Stochastic trajectory displacement in a broad proximity-printing beam

QUESTION

A parallel electron beam of 2000 V illuminates a stencil mask for proximity printing. Our model beam has an assumed current I of 10 µA, an assumed radius r of 1 mm and an assumed drift length L of 100 mm ahead of the mask. Random Coulomb forces push each electron sideways during the drift. How does the typical sideways displacement at the mask respond when the voltage, current, radius or drift length is changed?

CONVENTIONS AND PREMISES

e is the positive elementary charge, m the electron mass and V the accelerating voltage, so the non-relativistic speed is v = √(2(e/m)V). E is a field magnitude, and ⊥ marks the part across the beam axis.

The electrons are placed at random, independently and with uniform density n. They share one velocity and keep their relative positions during the drift (the frozen cloud). The test electron travels on the axis, with beam both ahead of it and behind it. By symmetry the mean field there is zero, which leaves the random part.

THE LAW

1. Field of the random cloud. One electron at distance s gives a field C/s², with C = e/(4πε₀). For independent random positions, the average of exp(i k·E) is

φ(k) = exp{ −n ∫ [1 − cos(k·E(s))] d³s }.

Averaging over directions and substituting z = kC/s² turns the exponent into

−2πn (kC)^(3/2) ∫₀^∞ z^(−5/2) (1 − sin z / z) dz.

The integral equals (4/15)√(2π). Hence φ(k) = exp[−(kE₀)^(3/2)], which is the characteristic function of the Holtsmark distribution, with

E₀ = a e n^(2/3)/(4πε₀), a = 2π(4/15)^(2/3) = 2.603.

2. From field to displacement. A constant sideways field acts for the time L/v, so

d = ½ (eE⊥/m)(L/v)² = ¼ E⊥L²/V.

The displacement scale is therefore

d₀ = ¼ E₀L²/V = a e n^(2/3) L²/(16πε₀V).

3. From scale to typical value. Taking k across the axis gives the characteristic function of E⊥. Inverting this two-dimensional Fourier transform and integrating over a disc gives the probability that d is below u d₀:

P(u) = u ∫₀^∞ J₁(uq) exp(−q^(3/2)) dq.

Setting P = 1/2 gives u = 1.66. The median displacement is d₅₀ = u d₀, and it scales exactly as d₀ does.

4. From density to beam settings. Current conservation gives n = I/(πr²ev). Since v grows as V^(1/2), n^(2/3) contributes V^(−1/3), and the stiffness of the trajectory contributes V^(−1). Together:

d₅₀ ∝ I^(2/3) L² / (V^(4/3) r^(4/3)).

BASE CASE

The density is 7.49 × 10⁵ cm⁻³ and the spacing n^(−1/3) is 0.110 mm. The field scale E₀ is 0.309 V/m, the displacement scale d₀ is 386 nm and the median d₅₀ is 642 nm.

Two checks tie these numbers to the premises.

Is the beam wide enough? The law sums over an unlimited cloud, but the beam ends at r. All missing electrons lie outside a sphere of radius r around the test electron. Because 1 − sin z / z ≤ z²/6, everything outside that sphere adds at most 2πnk²C²/(3r) to the magnitude of the exponent. At k = 1/E₀, where the full exponent has magnitude 1, this bound is 2π/(3a² r n^(1/3)) = 0.034.

Is the cloud frozen on the scale of its spacing? The ratio of d₀ to n^(−1/3) is 0.0035.

In the base case and all six changes below, the first number stays under 1/20 and the second under 1/100.

PREDICT FIRST

Each change starts from the base case. Quantities not named stay fixed.

A. Double the voltage. The displacement falls, by more than half. A stiffer trajectory alone would halve it, and the faster electrons are also spread more thinly along the beam.

B. Double the current. The displacement rises, but it does not double. The spacing shrinks as n^(−1/3), and a field that varies as the inverse square of the spacing grows as n^(2/3).

C. Double the radius at fixed current. The displacement falls. The density drops to a quarter, and the power 2/3 softens that. Since r and V enter the law with the same power −4/3, the factor is the same as in A.

D. Double the radius at fixed current density. The displacement does not change. The total current is four times larger, but the density around the test electron is the same, and the law contains the beam settings I and r through that density alone.

E. Halve the drift length. The displacement falls to a quarter, because the time under a constant force enters squared.

F. Double the voltage and raise the current so that I/V^(3/2) stays fixed. The displacement still falls, but weakly. The current grows as V^(3/2), so I^(2/3) grows as V. Together with V^(−4/3) this leaves V^(−1/3).

THEN CALCULATE

For each case, compute the new density, insert it in d₀ and multiply by u. The factor is the new median divided by the base median.

A. Voltage doubled: factor 0.397, median 255 nm
B. Current doubled: factor 1.59, median 1020 nm
C. Radius doubled, current fixed: factor 0.397, median 255 nm
D. Radius doubled, current density fixed: factor 1, median 642 nm
E. Drift length halved: factor 1/4, median 160 nm
F. Voltage doubled, I/V^(3/2) fixed: factor 0.794, median 509 nm

Every sign and factor agrees with the prediction.

The accelerating voltage V is varied upward from its base value in the figure, which shows the median d₅₀ on logarithmic axes at a fixed radius of 1 mm; the current is 10 µA and the drift length 100 mm unless a curve's label changes them. The three curves at constant current are parallel lines of slope −4/3, so doubling the current or halving the drift length shifts the line without tilting it. With I/V^(3/2) fixed, the line starts at the base case and falls only with slope −1/3.

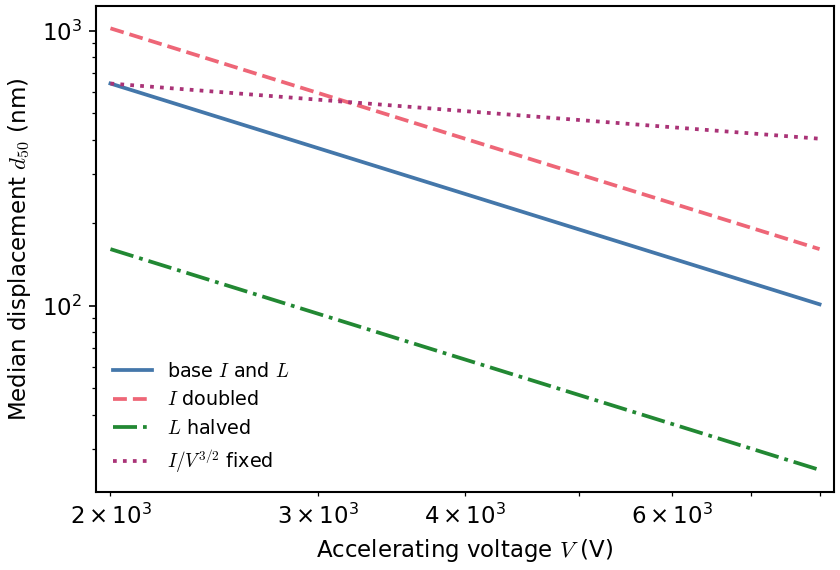

ONE MORE CHANGE: MEASURE FROM THE MASK OPENING

So far d has been measured from the undisturbed trajectory. The printed pattern asks a different question: how far from the straight shadow of its mask opening does an electron land? A displacement acquired before the mask decides which opening the electron enters. The shift of the shadow comes from the sideways velocity it carries through that opening.

Predict first. Velocity grows with the first power of the drift time, so this shift should depend on L and not on L². Halving L should halve it.

Then calculate. The slope at the mask is

θ = (eE⊥/m)(L/v)/v = ½ E⊥L/V = 2(d/L).

Let the gap between mask and wafer be g, and leave out forces inside the gap. The shadow shift is then

b = θg = 2dg/L ∝ I^(2/3) L g / (V^(4/3) r^(4/3)).

With an assumed gap of 50 µm, the median shift is 0.642 nm in the base case and 0.321 nm with the drift length halved. The factor is 1/2, as predicted. Changes A to D and F leave L and g alone, so they multiply b by the same factors as d.

ANSWER IN SHORT

Within the frozen-cloud model, higher voltage and a shorter drift reduce the displacement, and higher current at fixed radius increases it. A larger radius helps when the current is fixed and has no effect when the current density is fixed. For the printed shadow, replace L² by 2Lg and multiply by the same powers of I, V and r.